**Hooge noise in a buried-channel Si pMOSFET: the assumption of one mobility**

**Conventions**
- Id, Vd: magnitudes. S: one-sided spectral density at frequency f.
- N holes in a channel of length L; angle brackets ⟨ ⟩: average over these holes; m = ⟨μ⟩.
- Premises: small Vd, channel uniform along L, every cross-section an equipotential. Hole numbers are constant in time; mobilities of different holes fluctuate independently.

**Result with one mobility**
- Hooge: S_I/Id² = αH/(N f).
- Ohmic current: Id = q N μ Vd/L². Eliminating N:
 S_I = q αH μ Id Vd/(L² f).
- Matthiessen: 1/μ = 1/μ_latt + 1/μ_other. If only μ_latt fluctuates, δμ/μ = (μ/μ_latt) δμ_latt/μ_latt, so
 αH = α_latt (μ/μ_latt)².

**Where the assumption enters**
- Cut the channel into n equal slices of conductance g_k in series: δI/I = (1/n) Σ δg_k/g_k.
- Each g_k is proportional to the sum of the mobilities in its slice, hence δI/I = Σ_j δμ_j/(N m).
- Independent holes, each with S_μj/μ_j² = α_j/f:
 S_I/Id² = ⟨α μ²⟩/(N f m²).
- This becomes αH/(N f) if all holes share one μ and one α. A buried channel with additional holes at the oxide interface can break that premise.

**Correction**
- Keep μ_latt and α_latt common to all holes, but let μ_j differ. Then α_j = α_latt (μ_j/μ_latt)² and
 S_I/Id² = [α_latt m²/(μ_latt² N f)] K, K = ⟨μ⁴⟩/m⁴.
- The bracket is the one-mobility result evaluated at μ = m.
- Put μ_j = m(1 + ε_j), with ⟨ε⟩ = 0:
 K = 1 + 6⟨ε²⟩ + 4⟨ε³⟩ + ⟨ε⁴⟩.
- First correction: **6c²**, with c² = ⟨ε²⟩.
- Origin of the 6: with equal α_j the factor would be ⟨μ²⟩/m² = 1 + c². The other 5c² come from α_j ∝ μ_j².
- Sign: K ≥ 1 by Jensen's inequality. At given N and m, a spread of mobilities cannot lower the noise.
- Two groups, a fraction w at the surface (μ_s) and the rest buried (μ_b):
 m = (1 − w)μ_b + w μ_s, c² = w(1 − w)(μ_b − μ_s)²/m².

**Size in a model device**
- Assumed mobilities: μ_b = 200, μ_s = 120, μ_latt = 300 cm²/(V s).
- Also assumed: w = 0.3, α_latt = 10⁻⁴, N = 10⁵, L = 500 nm.
- Bias and frequency: Vd = 0.05 V, f = 10 Hz.

| Quantity | Value |
|---|---|
| m | 176 cm²/(V s) |
| Id | 5.64 × 10⁻⁵ A |
| c² | 0.0434 |
| first correction 6c² | 26.0 % |
| full correction K − 1 | 23.2 % |
| S_I, one mobility m | 1.09 × 10⁻¹⁹ A²/Hz |
| S_I, two groups | 1.35 × 10⁻¹⁹ A²/Hz |

- The cubic and quartic terms together lower the correction from 6c² to K − 1.
- Consequence: if α_latt is extracted from S_I with the one-mobility formula and the correct N, m and μ_latt, it comes out too large by the factor K = 1.23.

The first correction 6c² stays close to the full K − 1 while μ_s is near μ_b, and overestimates it increasingly as μ_s falls. Both are plotted against μ_s, with μ_b = 200 cm²/(V s) and w = 0.3 held fixed.

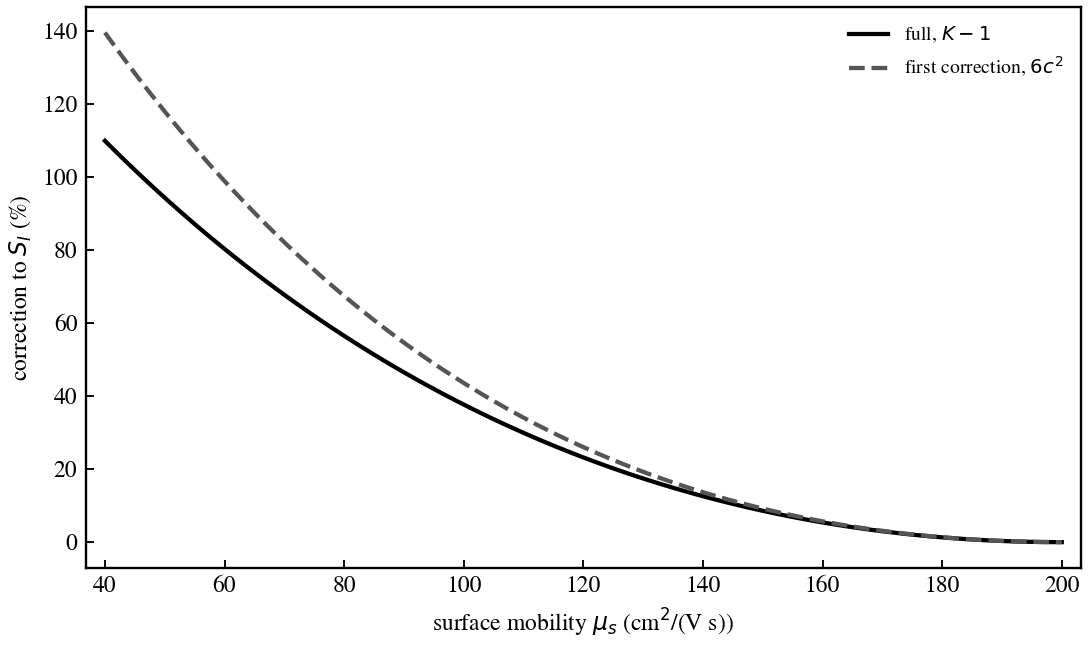

